Which way does tungsten move as WBr₆ between a cooler and a hotter plate, and how fast?

QUESTION

I have a test chamber for ion-source parts. Two parallel tungsten plates face each other across a gap of 5 mm. Their mean temperature is 1000 K and one plate is 10 K hotter than the other. The chamber holds an unreactive carrier gas with some bromine in it: the total pressure is 10 kPa and the Br₂ pressure is 100 Pa everywhere in the gap. Suppose tungsten travels only as WBr₆ vapour. Does it end up on the hotter plate or on the cooler one, and what sets the rate? I would trust the answer more if it came out of two different arguments.

ANSWER

The direction is set by the sign of the reaction enthalpy. If forming the vapour from solid and halogen is exothermic, metal moves to the hotter plate. If it is endothermic, metal moves to the cooler one. The molar flux of metal is

J = −[D p ΔH / (R² T³)] dT/dx   (1)

Conventions:

M(s) + n X(g) ⇌ MXₙ(g) is the transport reaction. Here M = W, X is the molecule Br₂, n = 3, and MXₙ is WBr₆.
ΔH is the enthalpy of this reaction per mole of MXₙ formed, negative if exothermic.
p is the pressure of MXₙ in equilibrium with the solid at temperature T, and p_X is the pressure of X.
D is the diffusion coefficient of MXₙ in the carrier gas.
x runs from the cooler plate A to the hotter plate B, L is the gap, and Δ before a quantity other than H or G° means its value at B minus its value at A. J > 0 means metal moving towards B.

Both derivations work to first order in the temperature difference, so dT/dx = ΔT/L.

DERIVATION 1: EQUILIBRIUM PRESSURES, THEN DIFFUSION

Step 1. At each plate the solid is in equilibrium with the gas touching it:

μ_M + n μ_X = μ_MXₙ

For ideal gases μ_i = μ_i°(T) + RT ln(p_i/p°), where p° is the standard pressure. The solid is taken at the fixed total pressure of the chamber. Collecting the terms that depend on temperature alone into ΔG° = μ°_MXₙ − n μ°_X − μ_M gives

ln(p/p°) = n ln(p_X/p°) − ΔG°/(RT)   (2)

Step 2. Differentiate (2) with respect to T at fixed p_X. The Gibbs–Helmholtz relation, d(ΔG°/T)/dT = −ΔH/T², turns the last term into

dp/dT = p ΔH/(RT²)   (3)

For ΔH < 0 the equilibrium pressure of the vapour falls as the temperature rises. The vapour is then richer at the cooler plate.

Step 3. Write the diffusion law. The total pressure P is uniform, so the gas has the molar density P/(RT), and MXₙ has the mole fraction y = p/P. Without thermal diffusion, a dilute species moves down its mole-fraction gradient:

J = −[P/(RT)] D dy/dx = −[D/(RT)] dp/dx   (4)

The mole fraction matters here. Had we used −D d(p/RT)/dx instead, ΔH in the result would be replaced by ΔH − RT. That form gives a flux even in a gas of uniform composition, which contradicts the premise of no thermal diffusion.

Step 4. Nothing reacts inside the gap, so in the steady state J is the same at every x. To first order in ΔT the factor D/(RT) may be taken at the mean temperature, and (4) becomes J = −[D/(RT)] Δp/L. By (3), Δp = p ΔH ΔT/(RT²). Therefore

J = −[D/(RT)] · [p ΔH/(RT²)] · ΔT/L

which is (1). Each mole of MXₙ that leaves A removes one mole of metal there and deposits one mole at B, so J is also the metal flux.

DERIVATION 2: THE HEAT CARRIED BY THE METAL, THEN ONSAGER RECIPROCITY

This route never asks how the equilibrium pressure depends on temperature. It looks at an isothermal experiment, finds how much heat travels with the metal, and lets reciprocity convert that into the flux caused by a temperature difference.

Step 1. Find the entropy production. Let J_h be the enthalpy passing from A to B per unit area and time. In the steady state the gas stores nothing, and no net halogen passes between the plates. At constant pressure each solid obeys dS = (dH − μ_M dN)/T, where N is its amount of metal. Adding the two plates gives the entropy production per unit area:

σ = J_h Δ(1/T) − J Δ(μ_M/T)

By Gibbs–Helmholtz, Δ(μ_M/T) = h_M Δ(1/T) + (Δμ_M)_T/T to first order. Here h_M is the molar enthalpy of the metal in the solid, and (Δμ_M)_T is the part of the difference that is not due to temperature. With the heat flow J_q = J_h − h_M J,

σ = J_q Δ(1/T) + J [−(Δμ_M)_T/T]

This identifies the paired flows and forces. The linear laws are

J = L₁₁ [−(Δμ_M)_T/T] + L₁₂ Δ(1/T)
J_q = L₂₁ [−(Δμ_M)_T/T] + L₂₂ Δ(1/T)

and Onsager reciprocity states L₁₂ = L₂₁.

Step 2. Do the isothermal experiment. Keep both plates at T, but lower the chemical potential of the metal slightly in one of them, for example by dissolving an unreactive partner in it as an ideal solution. This leaves h_M unchanged. Metal now crosses the gap as MXₙ, and n moles of X return for each mole of metal. With no temperature gradient and no Dufour heat, the enthalpy crossing the gap is that of the moving molecules:

J_h = J (h_MXₙ − n h_X)

Subtracting h_M J gives

J_q = J (h_MXₙ − n h_X − h_M) = J ΔH

Hence L₂₁ = L₁₁ ΔH. For an exothermic reaction heat is released where the metal leaves and absorbed where it arrives, so heat and metal travel in opposite directions.

Step 3. Find L₁₁ from the same experiment. At fixed T and p_X, equilibrium at the plates requires RT Δ(ln p) = Δμ_M, so Δp = p Δμ_M/(RT) to first order. Isothermal diffusion then gives

J = −[D/(RT)] Δp/L = −D p Δμ_M/(R² T² L)

Comparison with J = L₁₁(−Δμ_M/T) yields

L₁₁ = D p/(R² T L)   (5)

Step 4. Return to the real question: both plates are pure metal, so (Δμ_M)_T = 0, and the remaining force is Δ(1/T) = −ΔT/T². Reciprocity gives

J = L₁₂ Δ(1/T) = −L₁₁ ΔH ΔT/T² = −[D p ΔH/(R² T³)] ΔT/L

This is (1) again, sign included.

NUMBERS FOR YOUR PLATES

The following chemical and transport data are assumed, so the output describes a model of your chamber: ΔH = −200 kJ/mol, p = 0.1 Pa at the mean temperature, and D = 5 cm²/s. Equation (1) gives

J = 2.89 × 10⁻⁷ mol/(m² s), towards the hotter plate.

With a tungsten atomic mass of 183.84 amu, the hotter plate gains 0.191 g/m² in 3600 s, and the cooler plate loses the same amount.

To check the linearisation, integrate (3) with constant ΔH. The vapour pressure is 0.113 Pa at the cooler plate and 0.0887 Pa at the hotter one. Putting this finite difference into J = −[D/(RT)] Δp/L, with D/T kept at its mean-temperature value, gives 2.90 × 10⁻⁷ mol/(m² s).

The flux is positive, towards the hotter plate, for the exothermic reaction and negative for an endothermic one, and in both cases the finite pressure difference drives a larger flux than the straight line of (1) as the plates' temperatures move apart. The curves show J against ΔT for ΔH = −200 kJ/mol and for the opposite sign, ΔH = 200 kJ/mol. The mean temperature is held at 1000 K, the gap at 5 mm, and p and D at their mean-temperature values of 0.1 Pa and 5 cm²/s.

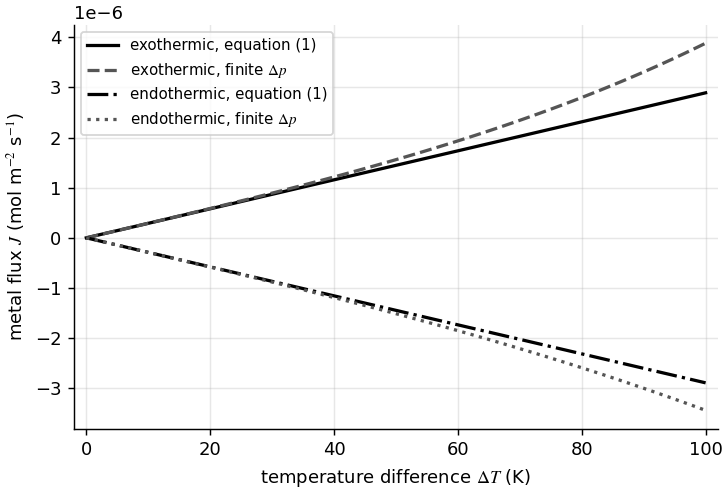

WHAT EACH ROUTE ASSUMES

Both routes assume:

1. Ideal gases, a steady state, uniform total pressure, and diffusion across the gap without convection currents.

2. Surface reactions fast enough to keep the gas at each plate in equilibrium with the solid.

3. WBr₆ as the sole carrier of tungsten, with no reaction inside the gap.

4. A dilute vapour. For each mole of WBr₆ going one way, n moles of Br₂ come back, so the summed flux is (1 − n)J. The resulting drift adds y(1 − n)J to the diffusive flux of WBr₆, which divides (1) by 1 + (n − 1)y. Here (n − 1)y = 2.00 × 10⁻⁵.

5. Uniform p_X. The returning halogen needs a small gradient of its own. Let D_X be its diffusion coefficient. In the dilute limit, a return flux −nJ requires Δp_X = −n(D/D_X)Δp. Equilibrium at the plates now reads Δp/p − nΔp_X/p_X = ΔH ΔT/(RT²), and inserting Δp_X gives

(Δp/p)(1 + ε) = ΔH ΔT/(RT²), with ε = n² D p/(D_X p_X)

So (1) is divided by 1 + ε, and its sign stays the same. In the isothermal experiment the same return gradient divides L₁₁ by 1 + ε, so the two routes still agree. With an assumed D_X of 10 cm²/s, ε = 0.00450.

6. A ΔH that matches the halogen species held uniform. Suppose atomic Br were uniform instead, in equilibrium with Br₂ through Br₂ ⇌ 2 Br with dissociation enthalpy ΔH_d. Then p_X would vary as d(ln p_X)/dT = −ΔH_d/(RT²), and ΔH in (1) would become ΔH − 3ΔH_d. That is the enthalpy of W + 6 Br → WBr₆.

Derivation 1 alone assumes that the diffusion law (4) holds in a gas with a temperature gradient, which means no thermal diffusion. It needs the temperature dependence of the equilibrium constant, but no reciprocity.

Derivation 2 alone assumes linear response and microscopic reversibility without a magnetic field, which are the conditions used here for L₁₂ = L₂₁. It uses the diffusion law at uniform temperature, and it replaces “no thermal diffusion” by “no Dufour heat”. Reciprocity within the gas links those two effects, which is why the two premises lead to the same flux.